## Photocurrent of p-InP with a finite electron transfer rate: the width that moves with bias

### Premises and conventions

A p-type InP electrode fills $x>0$ and evolves hydrogen at its surface $x=0$. Its depletion layer ends at $x=W$, and the neutral bulk beyond is much thicker than the absorption length and the diffusion length. A photon flux $\Phi$ enters through the surface and creates $\alpha\Phi e^{-\alpha x}$ electron–hole pairs per volume and time.

The minority carriers are electrons, with density $n$, dark bulk density $n_0=n_i^2/N_A$, diffusion coefficient $D$ and diffusion length $L$. Their current into the electrolyte, $j$, is the cathodic current per area and counts as positive. Hole transfer at the surface is left out.

The bias $V$ is the electrode potential measured from equilibrium with the electrolyte. It falls entirely across the depletion layer, so the band bending is $\phi=\phi_0-V$. Positive $V$ is forward bias, and $V<\phi_0$ throughout. Further premises are:

- no recombination in the depletion layer or at the surface, and low injection in the bulk;
- a flat electron quasi-Fermi level across the depletion layer, with Boltzmann statistics;
- a transfer rate linear in the surface density $n_s$, so that $j=j_{c0}(n_s/n_{s0}-1)$, where $n_{s0}$ is the equilibrium value and $j_{c0}$ the conduction band exchange current.

Rh islands enter the model through a larger $j_{c0}$, averaged over the surface. They are assumed to leave $\Phi$ and $\phi_0$ unchanged.

The static dielectric constant of InP is $\varepsilon_r=$ 12.34 at 300 K (compiled value, Rakita 2019). The other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $N_A$ | 10¹⁶ cm⁻³ |
| $n_i$ | 10⁷ cm⁻³ |
| $D$ | 50 cm²/s |
| $L$ | 500 nm |
| $\alpha$ | 10⁴ cm⁻¹ |
| $\phi_0$ | 0.8 V |
| $j_{c0}$, bare surface | 0.001 mA/cm² |
| $j_{c0}$, with Rh islands | 1 mA/cm² |

The temperature is 300 K and the flux is $\Phi=$ 10¹⁶ cm⁻² s⁻¹, which corresponds to $e\Phi=$ 1.60 mA/cm².

### A wrong attempt

**This attempt is wrong, and so is its answer.**

The depletion width at equilibrium is $W_0=$ 330 nm. The Gärtner current is therefore a constant of the bias sweep:

$$j_G=e\Phi\left[1-\frac{e^{-\alpha W_0}}{1+\alpha L}\right]. \tag{1}$$

Diffusion in the bulk reduces the collected current when the density $n_W$ at the layer edge exceeds $n_0$:

$$j=j_G-j_0\left(\frac{n_W}{n_0}-1\right),\qquad j_0=\frac{eDn_i^2}{LN_A}.$$

The flat quasi-Fermi level and the transfer law give $n_W/n_0=y(1+j/j_{c0})$ with $y=\exp(eV/k_BT)$. Elimination of $n_W$ yields

$$j=\frac{j_G(W_0)-j_0(y-1)}{1+(j_0/j_{c0})\,y}. \tag{2}$$

Under strong reverse bias $y\to0$, and the photocurrent settles at $j_G(W_0)+j_0$. At $V=-$4 V this gives 0.835 mA/cm², with or without islands.

### The symptom

In the depletion layer the charge density is $-eN_A$ and the field vanishes at $x=W$. Integrating Poisson's equation twice gives $\phi=eN_AW^2/(2\varepsilon_r\varepsilon_0)$, hence

$$W(V)=\sqrt{\frac{2\varepsilon_r\varepsilon_0(\phi_0-V)}{eN_A}}. \tag{3}$$

At $V=-$4 V the layer is 809 nm wide. The pairs created inside it alone supply

$$e\Phi\left(1-e^{-\alpha W}\right)=$$

0.889 mA/cm². None of these electrons recombine in the layer. The bulk adds to them, because $n_W<n_0$ at this bias. The true current must therefore exceed this value, yet the attempt predicts less.

The limit shows the same contradiction. As $V\to-\infty$, $W$ grows without bound in the model and every photon is absorbed in the depletion layer. The current must approach $e\Phi+j_0$, whereas (2) stops at $j_G(W_0)+j_0$.

### The faulty line

The fault is the sentence before (1), together with the $W_0$ in (1). The bias that enters $y$ also sets the band bending, and through (3) it sets the width. Keeping $W_0$ while $y$ varies assigns two different biases to one electrode. The elimination that leads to (2) is sound.

### The mended derivation

Fix a bias $V$ and let $W=W(V)$ from (3). In the bulk the excess density $u=n-n_0$ obeys

$$D\,u''-\frac{D}{L^2}u+\alpha\Phi e^{-\alpha x}=0,\qquad u(W)=n_W-n_0,\qquad u(\infty)=0.$$

For $\alpha L\neq1$ the solution is

$$u=\left[u(W)-Be^{-\alpha W}\right]e^{-(x-W)/L}+Be^{-\alpha x},\qquad B=\frac{\alpha\Phi L^2}{D(1-\alpha^2L^2)}.$$

The electron flux from the bulk toward the surface is

$$D\,u'(W)=\Phi\,\frac{\alpha L}{1+\alpha L}\,e^{-\alpha W}-\frac{D}{L}(n_W-n_0),$$

which is continuous at $\alpha L=1$. The depletion layer adds $\Phi(1-e^{-\alpha W})$. Multiplying the sum by $e$ gives

$$j=j_G(V)-j_0\left(\frac{n_W}{n_0}-1\right),\qquad j_G(V)=e\Phi\left[1-\frac{e^{-\alpha W(V)}}{1+\alpha L}\right]. \tag{4}$$

The flat quasi-Fermi level means $n_s=n_W\exp[e(\phi_0-V)/k_BT]$. At equilibrium $n_{s0}=n_0\exp(e\phi_0/k_BT)$. Dividing the two and using the transfer law,

$$\frac{n_W}{n_0}=y\,\frac{n_s}{n_{s0}}=y\left(1+\frac{j}{j_{c0}}\right).$$

Insert this into (4) and collect the terms in $j$:

$$j\left(1+\frac{j_0}{j_{c0}}y\right)=j_G(V)-j_0(y-1).$$

The result is the Reichman equation for a p-type electrode:

$$\boxed{\,j(V)=\frac{j_G(V)-j_0(y-1)}{1+(j_0/j_{c0})\,y},\qquad y=e^{eV/k_BT}\,} \tag{5}$$

For $V\to-\infty$ it gives $e\Phi+j_0$, as required.

### The size of the error

Dividing (2) by (5) cancels the denominators. The relative error of the attempt is

$$\delta=\frac{j_G(W_0)-j_G(V)}{j_G(V)-j_0(y-1)}. \tag{6}$$

It does not contain $j_{c0}$, so at a given bias it is the same with and without islands. While $j>0$, the attempt is too high under forward bias, where $W<W_0$, and too low under reverse bias, where $W>W_0$.

For the model electrode $j_0=$ 1.60 × 10⁻¹⁵ A/cm², and the currents are:

| Surface | $V$ (V) | $j$ with $W_0$ (mA/cm²) | $j$ with $W(V)$ (mA/cm²) | $\delta$ (%) |
|---|---|---|---|---|
| bare | 0.6 | 0.0403 | 0.0335 | 20.3 |
| Rh islands | 0.6 | 0.800 | 0.665 | 20.3 |
| bare | −4 | 0.835 | 1.13 | −25.9 |
| Rh islands | −4 | 0.835 | 1.13 | −25.9 |

The largest surface electron density among the mended entries is 3.10 × 10¹⁴ cm⁻³. This is below a tenth of $N_A$, in keeping with the charge density used for (3).

At $V=$ 0.6 V the islands multiply the current by 19.9. The attempt gives the same factor, since $j_G$ cancels from the ratio of the two currents. The slip thus leaves the catalytic gain at fixed bias intact as a ratio, but falsifies both currents.

How does the moving width change the current–voltage curve of each surface? The plot compares (5) with the attempt (2) at $\Phi=$ 10¹⁶ cm⁻² s⁻¹ and 300 K, with the other parameters of the model electrode held fixed. For each surface the two curves cross at $V=0$; under reverse bias the attempt stays flat while the mended current keeps rising, and under forward bias the current of the bare surface falls off earlier than that with islands.

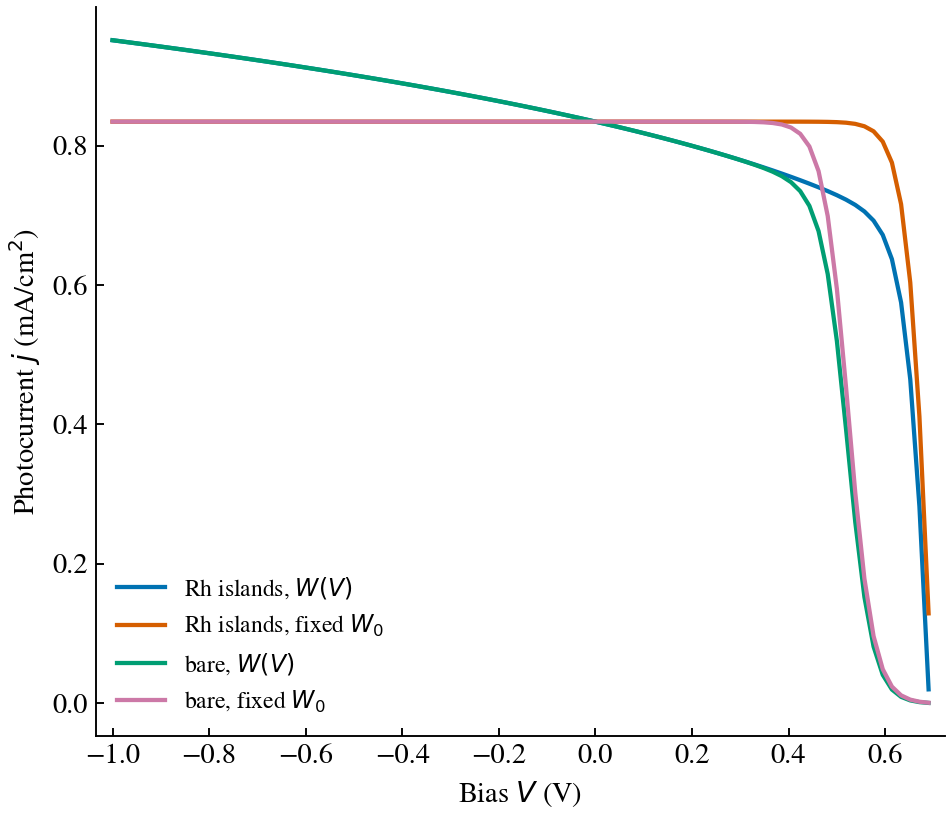

At open circuit the numerator of (5) vanishes, so that $y=1+j_G(V)/j_0$. This condition is also free of $j_{c0}$. Solved with $W(V)$ it gives $V_{oc}=$ 0.6913 V. With $W_0$ it gives 0.6975 V, which is too high by 6.20 mV. In this model the islands raise the current at forward bias below $V_{oc}$ and leave $V_{oc}$ itself unchanged.